# Interstitial decay length from two buried marker layers

I want the distance over which an excess of self-interstitials, injected at an oxidising silicon surface, dies out in the bulk. My probes are two thin layers of the same dopant, buried at depths $z_1<z_2$. I show that their diffusion enhancements fix this length without knowledge of the interstitial fraction of the dopant's diffusion.

## Conventions and premises

Depth $z$ is measured into the silicon from the oxide interface. Concentrations depend on $z$ and time $t$. An asterisk marks thermal equilibrium at the anneal temperature. I write $C_I$ and $C_V$ for the self-interstitial and vacancy concentrations, and $S=C_I/C_I^*$ for the interstitial supersaturation ratio.

1. The temperature is uniform and the silicon is intrinsic at that temperature, so $C_I^*$, $C_V^*$ and all rate coefficients are uniform.
2. The interface stays fixed and holds $S(0)=S_0\neq 1$. The interstitial profile is steady throughout the anneal.
3. Vacancies stay at equilibrium, $C_V=C_V^*$.
4. Interstitials are lost in the bulk at the net rate $k(C_I-C_I^*)$, with uniform $k>0$.
5. The back surface, at depth $H$, holds $S(H)=1$. The sample is deep: I take $H\to\infty$ at fixed marker depths.
6. The dopant moves through dilute mobile complexes with interstitials or vacancies, in local equilibrium with the substitutional dopant. The markers are too dilute to alter the interstitial balance.
7. Each marker is thin compared with the decay length and does not reach the interface.

Premise 4 follows, for example, from recombination by mass action. With a recombination coefficient $k_r$ the net loss rate is
$$k_r\left(C_IC_V-C_I^*C_V^*\right)=k_rC_V^*\left(C_I-C_I^*\right),$$
where premise 3 was used. This gives $k=k_rC_V^*$.

A reversible, immobile trap with no other loss channel does not contribute to $k$. Its net capture rate equals the rate of change of its trapped population, which is zero in the steady state.

## Step 1: the interstitial profile

With interstitial diffusivity $D_I$, the balance of diffusion and capture reads
$$D_I\frac{d^2C_I}{dz^2}-k\left(C_I-C_I^*\right)=0 .$$
I divide by $kC_I^*$ and define the excess $\varphi=S-1$ and the length
$$L=\sqrt{D_I/k}.$$
Since $C_I^*$ is uniform,
$$L^2\frac{d^2\varphi}{dz^2}=\varphi,\qquad \varphi=Ae^{-z/L}+Be^{z/L}.$$

The boundary conditions are $A+B=S_0-1$ and $Ae^{-H/L}+Be^{H/L}=0$. The second gives $B=-Ae^{-2H/L}$. The first then gives $A=(S_0-1)/(1-e^{-2H/L})$. Hence
$$\varphi(z)=(S_0-1)\,\frac{e^{-z/L}-e^{-(2H-z)/L}}{1-e^{-2H/L}} .$$
For $H\to\infty$ at fixed $z$, both exponentials containing $H$ vanish, and
$$S(z)-1=(S_0-1)e^{-z/L}. \tag{1}$$

The quantity that decays exponentially is the excess $S-1$, not $S$ itself. This is why unity must be subtracted from each enhancement below.

## Step 2: from supersaturation to dopant diffusivity

Let $C$ be the dopant concentration. By premise 6, the concentration of dopant–interstitial complexes is proportional to $C\,C_I$, and that of dopant–vacancy complexes to $C\,C_V$. Each kind diffuses down its own gradient. With uniform coefficients $d_I$ and $d_V$, the total dopant flux is
$$J=-\frac{\partial}{\partial z}\left[(d_IC_I+d_VC_V)\,C\right]=-\frac{\partial(DC)}{\partial z},\qquad D=d_IC_I+d_VC_V .$$
At equilibrium $D^*=d_IC_I^*+d_VC_V^*$. I define the interstitial fraction $f_I=d_IC_I^*/D^*$, so the vacancy fraction is $1-f_I$. The enhancement is then
$$E=\frac{D}{D^*}=f_I\frac{C_I}{C_I^*}+(1-f_I)\frac{C_V}{C_V^*}.$$
Premise 3 sets the last ratio to unity:
$$E-1=f_IS+(1-f_I)-1=f_I(S-1). \tag{2}$$

The fraction $f_I$ has become a prefactor of the excess.

## Step 3: what a marker measures

The dopant obeys $\partial C/\partial t=\partial^2(DC)/\partial z^2$. I normalise one marker to $\int C\,dz=1$ and integrate over a range at whose ends $C$ and its gradient vanish. One integration by parts gives the motion of the centroid:
$$\frac{d}{dt}\int zC\,dz=\int z\,\frac{\partial^2(DC)}{\partial z^2}\,dz=-\int\frac{\partial(DC)}{\partial z}\,dz=0 .$$
The centroid stays at its initial depth $z_j$, even though $D$ varies with depth. Two integrations by parts give the growth of the variance $v_j$:
$$\frac{dv_j}{dt}=\int(z-z_j)^2\frac{\partial^2(DC)}{\partial z^2}\,dz=2\int DC\,dz .$$

For a thin marker the last integral is $D(z_j)$. After an anneal of duration $t$ the variance has grown by $G_j=2D(z_j)t$. An identical marker, annealed for the same time and at the same temperature with point defects at equilibrium, grows by $G^*=2D^*t$. Therefore
$$E_j=\frac{G_j}{G^*}. \tag{3}$$

I can also bound the effect of finite width. For a Gaussian marker of variance $v$, the average of the excess exceeds its value at the centroid by the factor
$$\int_{-\infty}^{\infty}\frac{e^{-u^2/(2v)}}{\sqrt{2\pi v}}\,e^{-u/L}\,du=e^{v/(2L^2)} .$$
The exponent $v/(2L^2)$ tends to zero in the thin-marker limit.

## Step 4: eliminating the surface and the dopant fraction

Equations (1) and (2), applied at the two depths, give
$$E_1-1=f_I(S_0-1)e^{-z_1/L},\qquad E_2-1=f_I(S_0-1)e^{-z_2/L}.$$
For $f_I>0$ and $S_0\neq1$ neither side is zero, so I may divide:
$$\frac{E_1-1}{E_2-1}=e^{(z_2-z_1)/L}.$$
The right side exceeds unity because $z_2>z_1$. Its logarithm is positive, and
$$\boxed{L=\frac{z_2-z_1}{\ln\left[(E_1-1)/(E_2-1)\right]}}\tag{4}$$

Both $f_I$ and $S_0$ have cancelled. If $f_I=0$, both enhancements equal unity and the ratio is undefined.

With (3), the same result in terms of the variance growths is
$$L=\frac{z_2-z_1}{\ln\left[(G_1-G^*)/(G_2-G^*)\right]} .$$
Neither $D^*$ nor the anneal time has to be known separately.

## Where the premises enter

**Same dopant.** If the markers had different interstitial fractions $f_1$ and $f_2$, the ratio of excess enhancements would be $(f_1/f_2)e^{(z_2-z_1)/L}$. The cancellation requires $f_1=f_2$, which identical dopants in identical conditions provide.

**Vacancies at equilibrium.** Suppose instead that recombination enforced $C_IC_V=C_I^*C_V^*$ locally. Then $C_V/C_V^*=1/S$ and
$$E-1=(S-1)\left[f_I-\frac{1-f_I}{S}\right].$$
For $f_I<1$ the bracket depends on depth through $S$, so it does not cancel between the markers. Equation (4) therefore needs premise 3 when part of the diffusion is vacancy-mediated.

## Error propagation

Let $a_1=G_1-G^*$ and $a_2=G_2-G^*$, so that $L=(z_2-z_1)/\ln(a_1/a_2)$. The three growths have independent standard errors, all equal to $s_G$, and the depths are taken as exact. The derivatives of $\ln(a_1/a_2)$ with respect to $G_1$, $G_2$ and $G^*$ are
$$\frac1{a_1},\qquad-\frac1{a_2},\qquad\frac1{a_2}-\frac1{a_1}.$$
The last one appears because the inert reading enters both differences. To first order the standard error of the logarithm is
$$s_{\ln}=s_G\sqrt{\frac1{a_1^2}+\frac1{a_2^2}+\left(\frac1{a_2}-\frac1{a_1}\right)^2},$$
and, since $dL=-(L^2/(z_2-z_1))\,d\ln(a_1/a_2)$,
$$s_L=\frac{L^2}{z_2-z_1}\,s_{\ln}. \tag{5}$$

By (2), $a_j=G^*f_I(S(z_j)-1)$. At fixed $G^*$, $S$ and $s_G$, the error $s_L$ is thus proportional to $1/f_I$. The value of $L$ does not depend on $f_I$, but the precision with which I obtain it does.

## Illustration: boron markers under dry oxidation

I take two boron delta layers in epitaxial silicon, oxidised in dry oxygen at 850 °C, and an inert control annealed for the same time. The readings below are constructed for this exercise. The inert variance growth is $G^*=$ 60 nm², and both markers start with a variance of 25 nm².

| Marker | Depth (nm) | Variance growth (nm²) | Enhancement $E_j$ |
|---|---:|---:|---:|
| Shallow | 200 | 312 | 5.20 |
| Deep | 600 | 174 | 2.90 |

The excess enhancements are 4.20 and 1.90. Their ratio is 2.21, with logarithm 0.793. The marker separation is 400 nm, so (4) gives

$L=$ 504 nm.

For an assumed standard error $s_G=$ 5 nm² on each growth, (5) gives $s_L=$ 34 nm.

I next check the thin-marker premise, treating the markers as Gaussian. The largest variance reached is that of the shallow marker at the end, 337 nm². The time-averaged width factor of either marker then has a logarithm between zero and 6.6 × 10⁻⁴, evaluated with the $L$ just found. The logarithm of the measured ratio is shifted by the difference of two such terms, hence by no more than this bound. It is smaller than $s_{\ln}=$ 0.054.

Finally, I extrapolate to the interface. Equations (1) and (2) give
$$f_I(S_0-1)=(E_1-1)e^{z_1/L},$$
which evaluates to 6.24. The two markers determine this product but not its factors. Since $f_I\le1$, they do set a lower bound on the surface supersaturation: within the model, $S_0$ is at least 7.24.

The excess enhancement $E-1$ is plotted on a logarithmic scale against depth, with $L=$ 504 nm and $f_I(S_0-1)=$ 6.24 held fixed. The two markers define a straight line, whose slope gives $-1/L$ and whose intercept at the interface gives the product $f_I(S_0-1)$.

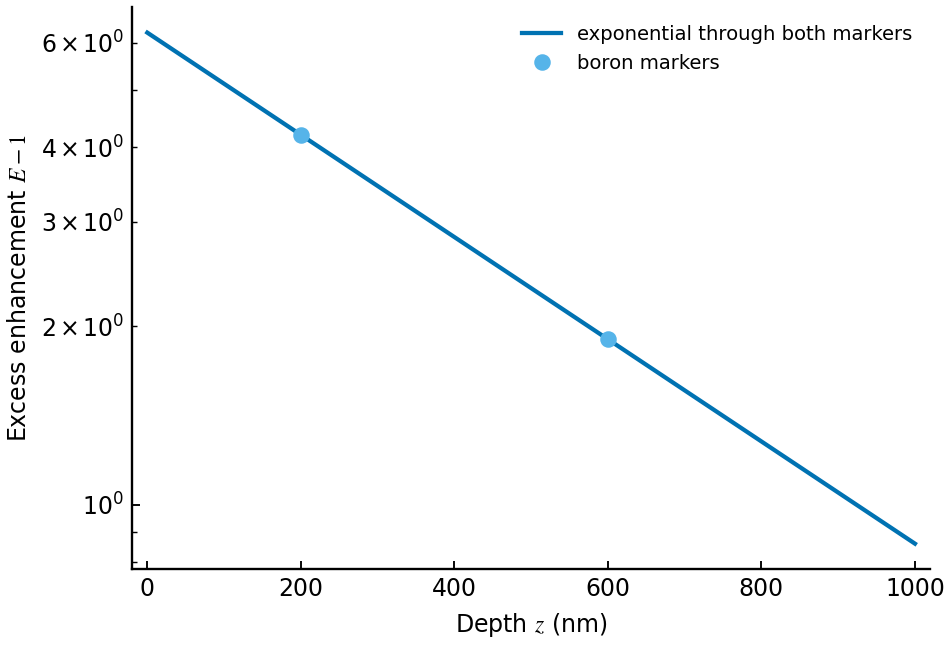

